## Appendix A. Junction-depth error from linear interpolation of an exponential tail

### A.1 Premises and notation

A diffusion solver supplies the dopant concentration at the nodes of a grid, so a junction that lies between two nodes has to be located by interpolation. The error of this step is derived below from four premises.

1. **Profile.** The depth $x$ increases into the solid. Over a region that contains the junction and the nodes on either side of it, the donor concentration is
$$C(x)=C_0\,e^{-x/L},\qquad L>0. \tag{A1}$$
2. **Background.** The acceptor concentration $C_B$ is uniform, with $0<C_B<C_0$. The junction is the metallurgical one, that is, the zero of the net doping $N(x)=C(x)-C_B$.
3. **Grid.** The nodes are $x_k=x_0+kh$, with integer $k$ and spacing $h>0$. No restriction is placed on $h/L$ unless a limit is stated.
4. **Nodal exactness.** The values $c_k$ supplied by the solver are point values of the profile, $c_k=C(x_k)$.

An error is defined as the estimated depth minus the true depth, so a positive error means a junction placed too deep.

Setting $C(x)=C_B$ in (A1) gives the true junction depth,

$$x_J=L\ln\frac{C_0}{C_B}. \tag{A2}$$

Because $C$ decreases strictly, there is one index $i$ for which $c_i\ge C_B>c_{i+1}$, and the junction lies in the cell $x_i\le x<x_{i+1}$. We describe this cell by two dimensionless numbers, the reduced spacing $u$ and the offset $\theta$ of the junction from the shallower node:

$$u=\frac{h}{L},\qquad \theta=\frac{x_J-x_i}{h},\qquad 0\le\theta<1. \tag{A3}$$

By (A2) the profile can be written as $C(x)=C_B\,e^{(x_J-x)/L}$. Since $x_J-x_i=\theta h$ and $x_{i+1}-x_J=(1-\theta)h$, the two nodal values are

$$c_i=C_B\,e^{\theta u},\qquad c_{i+1}=C_B\,e^{-(1-\theta)u}. \tag{A4}$$

### A.2 The error of linear interpolation

At the point $x=x_i+\sigma h$, with $0\le\sigma\le1$, the linear interpolant of the concentration is

$$C_{\rm lin}=(1-\sigma)\,c_i+\sigma\,c_{i+1}. \tag{A5}$$

The two weights add up to one and $C_B$ is constant. Interpolating the nodal net doping $c_k-C_B$ therefore gives $C_{\rm lin}-C_B$, and interpolation of $C$ and of $N$ lead to the same junction.

Let $s$ be the value of $\sigma$ at which $C_{\rm lin}=C_B$. Solving this linear equation gives the estimated depth

$$x_{\rm lin}=x_i+sh,\qquad s=\frac{c_i-C_B}{c_i-c_{i+1}}. \tag{A6}$$

We insert (A4), cancel $C_B$, and divide numerator and denominator by $e^{\theta u}$:

$$s=\frac{e^{\theta u}-1}{e^{\theta u}-e^{-(1-\theta)u}}=\frac{1-e^{-\theta u}}{1-e^{-u}}. \tag{A7}$$

The true junction is at $x_i+\theta h$, so the error $\delta=x_{\rm lin}-x_J$ is

$$\delta(\theta)=h\left[\frac{1-e^{-\theta u}}{1-e^{-u}}-\theta\right]. \tag{A8}$$

No expansion has been made. The concentrations $C_0$ and $C_B$ enter (A8) through the offset $\theta$ alone. The derivation has used no nodes other than the two that bracket the junction, so (A8) also holds on a nonuniform grid if $h$ is taken as the width of that cell.

### A.3 Sign of the error and the worst offset

We regard (A8) as a function on the closed interval $0\le\theta\le1$. The fraction in it equals 0 at $\theta=0$ and 1 at $\theta=1$, so $\delta(0)=\delta(1)=0$: a junction that falls on a node is found without error. With the abbreviation

$$g=\frac{u}{1-e^{-u}}, \tag{A9}$$

the first two derivatives are

$$\frac{d\delta}{d\theta}=h\left(g\,e^{-\theta u}-1\right),\qquad \frac{d^2\delta}{d\theta^2}=-h\,u\,g\,e^{-\theta u}. \tag{A10}$$

For $u>0$ the factor $g$ is positive, so the second derivative is negative and $\delta$ is strictly concave. A strictly concave function that vanishes at both ends of an interval is positive inside it. Hence

$$\delta(\theta)>0\qquad\text{for }0<\theta<1. \tag{A11}$$

Linear interpolation thus places the junction too deep whenever the junction is not on a node.

By Rolle's theorem the first derivative has a zero inside the interval. By strict concavity this zero is unique and is the maximum of $\delta$. From (A10) it satisfies $e^{-\theta^* u}=1/g$, so the worst offset is

$$\theta^*=\frac{\ln g}{u}. \tag{A12}$$

To evaluate the error there, we use $1/(1-e^{-u})=g/u$ in (A7), which gives

$$s(\theta^*)=\frac{g}{u}\left(1-\frac1g\right)=\frac{g-1}{u}.$$

Subtracting $\theta^*$ and multiplying by $h=Lu$ yields the largest error that any position of the grid can produce:

$$\delta_{\max}=L\,\bigl(g-1-\ln g\bigr). \tag{A13}$$

### A.4 Bounds on the largest error

The dependence of (A13) on the spacing is easier to bound in terms of $v=u/2$. Since $1-e^{-2v}=2e^{-v}\sinh v$ and $e^v=\cosh v+\sinh v$,

$$g=\frac{v\,e^{v}}{\sinh v}=v\coth v+v,\qquad \ln g=v-\ln\frac{\sinh v}{v}. \tag{A14}$$

Because $\sinh v>v$, the second relation gives $\ln g<v$ and hence $\theta^*<1/2$. The worst offset lies in the shallower half of the cell.

When (A14) is inserted in (A13), the two terms linear in $v$ cancel and leave

$$\frac{\delta_{\max}}{L}=F(v)=q(v)+\ln\frac{\sinh v}{v},\qquad q(v)=v\coth v-1. \tag{A15}$$

Both terms of $F$ tend to zero as $v\to0$. With the identity $1/\sinh^2v=\coth^2v-1$, their derivatives are

$$\frac{dq}{dv}=\coth v-v\coth^2v+v,\qquad \frac{d}{dv}\ln\frac{\sinh v}{v}=\coth v-\frac1v.$$

In the sum, the terms other than $v$ form a perfect square:

$$\frac{dF}{dv}=v-\left(v\coth^2v-2\coth v+\frac1v\right)=v-\frac{q(v)^2}{v}. \tag{A16}$$

Integration from zero, where $F$ vanishes, gives

$$F(v)=\frac{v^2}{2}-\int_0^v\frac{q(t)^2}{t}\,dt. \tag{A17}$$

It remains to bound $q$. The power series of $\sinh t$ and $\cosh t$ converge for all $t$ and may be combined term by term. In $t\cosh t-\sinh t$ the coefficient of $t^{2n+1}/(2n+1)!$ is $(2n+1)-1=2n$, so

$$q(t)\sinh t=\sum_{n=1}^{\infty}\frac{2n}{(2n+1)!}\,t^{2n+1}. \tag{A18}$$

In $\tfrac13t^2\sinh t$ the corresponding coefficient is $2n(2n+1)/3$. Subtracting $2n$ from it leaves $4n(n-1)/3$, so

$$\left[\frac{t^2}{3}-q(t)\right]\sinh t=\frac43\sum_{n=2}^{\infty}\frac{n(n-1)}{(2n+1)!}\,t^{2n+1}. \tag{A19}$$

For $t>0$ every term of both series is positive, and so is $\sinh t$. Therefore

$$0<q(t)<\frac{t^2}{3}. \tag{A20}$$

The integrand of (A17) thus lies between 0 and $t^3/9$, and the integral lies between 0 and $v^4/36$. With $v=h/(2L)$ we have $Lv^2/2=h^2/(8L)$ and $Lv^4/36=h^4/(576L^3)$, which gives the main result:

$$\boxed{\;\frac{h^2}{8L}\left(1-\frac{h^2}{72L^2}\right)<\delta_{\max}<\frac{h^2}{8L}\;} \tag{A21}$$

Together with (A11), this shows that $0\le\delta<h^2/(8L)$ for every offset and every spacing allowed by premises 1 to 4. The upper bound does not require $h\ll L$. That condition makes it tight, because the worst error falls short of the bound by a fraction smaller than $u^2/72$. The ratio of $\delta_{\max}$ to $h^2/(8L)$ therefore tends to 1 as $u\to0$, and the coefficient $1/8$ cannot be replaced by a smaller one.

A rule for the mesh follows at once. The error stays below a tolerance $\tau$, wherever the junction falls in its cell, if

$$h\le\sqrt{8L\tau}. \tag{A22}$$

### A.5 Dependence on the position of the grid

**Fine grids.** For small $u$ at fixed $\theta$, we write (A7) as the product of $(1-e^{-\theta u})/u$ and $g$ and expand each factor:

$$s=\left(\theta-\frac{\theta^2u}{2}+\frac{\theta^3u^2}{6}+O(u^3)\right)\left(1+\frac u2+\frac{u^2}{12}+O(u^3)\right).$$

The coefficient of $u$ in the product is $\theta(1-\theta)/2$. That of $u^2$ is $\theta/12-\theta^2/4+\theta^3/6$, which factors as $\theta(1-\theta)(1-2\theta)/12$. Hence

$$\delta=\frac{h^2}{2L}\,\theta(1-\theta)\left[1+\frac{u}{6}(1-2\theta)+O(u^2)\right]. \tag{A23}$$

The leading term is a parabola in $\theta$. Its maximum lies at the middle of the cell and equals $h^2/(8L)$, in agreement with (A21).

**Mean error.** Suppose that the grid is shifted at random relative to the profile, so that $\theta$ is uniformly distributed between 0 and 1. Integration of (A7) gives

$$\int_0^1 s\,d\theta=\frac{1}{1-e^{-u}}-\frac1u=\frac{g-1}{u}.$$

The mean of $\theta$ is $1/2$, so the mean error is $L(g-1-v)$. By (A14) and (A20),

$$\bar\delta=L\,q(v),\qquad 0<\bar\delta<\frac{h^2}{12L}. \tag{A24}$$

The right side of (A19) begins at order $t^5$, so $q(t)=t^2/3+O(t^4)$. As $u\to0$ the mean therefore approaches its bound and amounts to two thirds of the worst error. Since $\bar\delta$ is positive, averaging the extracted depth over shifted grids leaves a bias.

**Halving the spacing.** Let a node be inserted at the middle of every cell, again with its exact value. For $0<\theta<1/2$ the offset on the finer grid is $\theta'=2\theta$, and for $1/2<\theta<1$ it is $\theta'=2\theta-1$. For $\theta=1/2$ the junction falls on a new node and the error vanishes. In the first two cases the leading term of (A23) gives the ratio of the coarse-grid error to the fine-grid error in the limit $u\to0$:

$$r(\theta)=\frac{4\,\theta(1-\theta)}{\theta'(1-\theta')}.$$

This equals $2(1-\theta)/(1-2\theta)$ in the first case and $2\theta/(2\theta-1)$ in the second. The two expressions combine into

$$r(\theta)=1+\frac{1}{|1-2\theta|}. \tag{A25}$$

The ratio takes every value greater than 2, and it equals 4 at $\theta=1/3$ and $\theta=2/3$. An order of convergence estimated from two such grids as $\log_2 r$ can thus have any value above 1, although the worst error (A21) is of second order in $h$.

### A.6 Interpolation of the logarithm

Define

$$\varphi(x)=\ln\frac{C(x)}{C_B},\qquad \varphi_k=\ln\frac{c_k}{C_B}. \tag{A26}$$

The logarithm is taken of the ratio of two positive concentrations, not of the net doping, which changes sign in the cell. The function $\varphi$ vanishes at the junction. Because $\ln C_B$ is constant, interpolating $\varphi$ linearly and finding its zero is the same as interpolating $\ln C$ linearly and finding where it equals $\ln C_B$. The step that led to (A6) now gives

$$x_{\log}=x_i+h\,\frac{\varphi_i}{\varphi_i-\varphi_{i+1}}=x_i+h\,\frac{\ln(c_i/C_B)}{\ln(c_i/c_{i+1})}. \tag{A27}$$

The base of the logarithm cancels in this quotient. By (A4), $\ln(c_i/C_B)=\theta u$ and $\ln(c_i/c_{i+1})=u$, so

$$x_{\log}=x_i+\theta h=x_J. \tag{A28}$$

Under premises 1 to 4, logarithmic interpolation is therefore exact for every spacing and every offset. It uses the same two nodal values as linear interpolation. The parts played by premises 2 and 4 can be seen by relaxing each in turn.

**Nonuniform background.** Replace $C_B$ in (A26) by a positive, twice continuously differentiable function $B(x)$, with $\varphi_k=\ln[c_k/B(x_k)]$, and use the first form of (A27). Suppose that $\varphi_i>0>\varphi_{i+1}$, and let $x_J=x_i+\theta h$ be a zero of $\varphi$ inside the cell. The linear interpolant of $\varphi$ is

$$p(x)=m\,(x_{\log}-x),\qquad m=\frac{\varphi_i-\varphi_{i+1}}{h}>0.$$

Consider the auxiliary function

$$w(x)=\varphi(x)-p(x)+K\,(x-x_i)(x_{i+1}-x),\qquad K=\frac{p(x_J)}{h^2\,\theta(1-\theta)}.$$

It vanishes at both nodes, and the choice of $K$ makes it vanish at $x_J$ as well. Rolle's theorem, applied twice, gives a point $\xi$ in the cell at which $w''(\xi)=\varphi''(\xi)-2K=0$. Since $\ln C$ is linear in $x$, we have $\varphi''=-(\ln B)''$. Using $p(x_J)=m(x_{\log}-x_J)$ in the definition of $K$, we obtain

$$x_{\log}-x_J=-\frac{h^2\,\theta(1-\theta)}{2m}\,(\ln B)''(\xi). \tag{A29}$$

The error vanishes for a uniform background, which confirms (A28), and also for an exponential one. If $(\ln B)''$ is negative throughout the cell, as for a Gaussian background, the junction is placed too deep. If it is positive, the junction is placed too shallow.

**Errors in the nodal values.** Return to a uniform background, but let the solver supply $c_k=C(x_k)\,e^{\varepsilon_k}$ with $|\varepsilon_k|\le\varepsilon$. Take a cell in which these values bracket $C_B$. At $x=x_i+\sigma h$ the interpolant of $\varphi_k$ is

$$\frac{x_J-x}{L}+(1-\sigma)\,\varepsilon_i+\sigma\,\varepsilon_{i+1},$$

because the linear part of $\varphi$ is reproduced without error. At the zero of this interpolant, where $0\le\sigma\le1$,

$$x_{\log}-x_J=L\left[(1-\sigma)\,\varepsilon_i+\sigma\,\varepsilon_{i+1}\right],\qquad |x_{\log}-x_J|\le L\varepsilon. \tag{A30}$$

The inequality holds because the bracket is a weighted mean of the two nodal errors. The bound $L\varepsilon$ is smaller than the bound $h^2/(8L)$ of linear interpolation with exact nodal values when $\varepsilon<u^2/8$.

### A.7 Numerical illustration: a phosphorus tail in germanium

We model a phosphorus tail in p-type germanium by (A1) with $L$ = 15 nm, sampled with $h$ = 4 nm on a grid that has a node at $x=0$. The prefactor $C_0$ = 10¹⁹ cm⁻³ and the uniform acceptor background $C_B$ = 10¹⁷ cm⁻³ are assumed parameters. The results below are those of this model under premises 1 to 4.

The reduced spacing is $u$ = 0.267. The worst offset (A12) is $\theta^*$ = 0.489, and there the error (A13) is $\delta_{\max}$ = 0.1332019 nm. It lies between the bounds (A21), which are 0.1332016 nm and 0.1333333 nm. The worst error falls short of $h^2/(8L)$ by 0.099 %. The mean error (A24) is 0.0888 nm. None of these values depends on the assumed concentrations.

With the assumed concentrations, (A2) puts the junction at $x_J$ = 69.078 nm. It lies between the nodes at 68 nm and 72 nm, at the offset $\theta$ = 0.269. The nodal values are $c_i$ = 1.074 × 10¹⁷ cm⁻³ and $c_{i+1}$ = 8.230 × 10¹⁶ cm⁻³. Linear interpolation (A6) gives $s$ = 0.296 and $x_{\rm lin}$ = 69.185 nm. This is too deep by 0.107 nm, or 0.15 % of the junction depth. The leading term of (A23) gives 0.105 nm for the same error.

The table follows this junction through three halvings of the spacing. The error $\delta$ is computed from (A8). The last two columns compare the ratio of the errors on successive grids with its limiting form (A25).

| $h$ (nm) | $\theta$ | $\delta$ (nm) | $h^2/(8L)$ (nm) | $\delta$ divided by $\delta$ of the next row | $r(\theta)$ |
|---|---|---|---|---|---|
| 4.0 | 0.269 | 0.107 | 0.133 | 3.24 | 3.17 |
| 2.0 | 0.539 | 0.0331 | 0.0333 | 13.7 | 13.9 |
| 1.0 | 0.0776 | 0.00241 | 0.00833 | 2.20 | 2.18 |
| 0.50 | 0.155 | 0.00110 | 0.00208 | – | – |

Every error is positive and below its bound. The bound falls by a factor of 4 at each halving, whereas the error falls by less than 4 at the first and third halvings and by more than 4 at the second, because the offset changes from grid to grid.

The error forms one nearly parabolic arch over each cell, zero at the nodes and peaking just below $h^2/(8L)$, as the figure shows by plotting (A8) for the four spacings against a true junction depth that moves from 68 to 72 nm at fixed $L$ = 15 nm. The junction of the table, marked at 69.078 nm, lies near the top of an arch for $h$ = 2.0 nm but close to a node for $h$ = 1.0 nm, which explains the large ratio at the second halving.

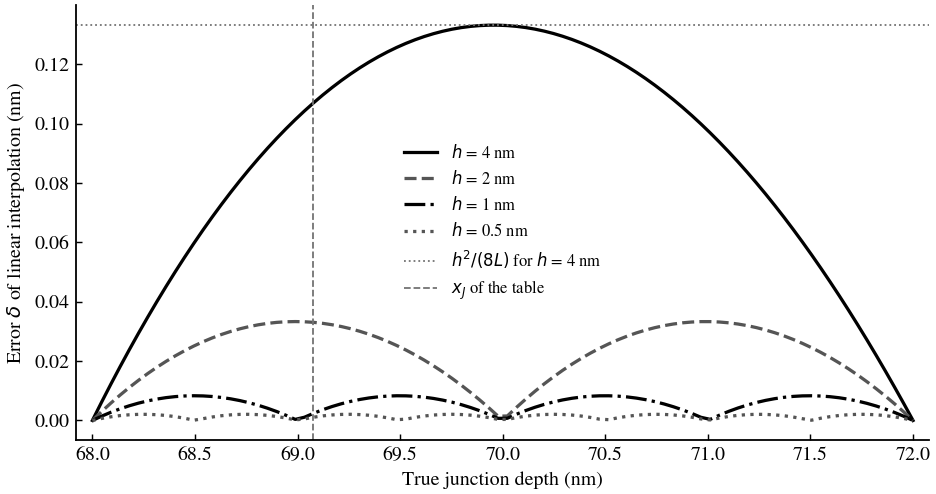

For a tolerance $\tau$ = 0.05 nm, the original grid fails with linear interpolation, and (A22) guarantees the tolerance at any offset for spacings up to about 2.45 nm. Logarithmic interpolation (A27) of the two nodal values on the original grid gives $x_{\log}$ = 69.078 nm, which is the true junction depth of the model.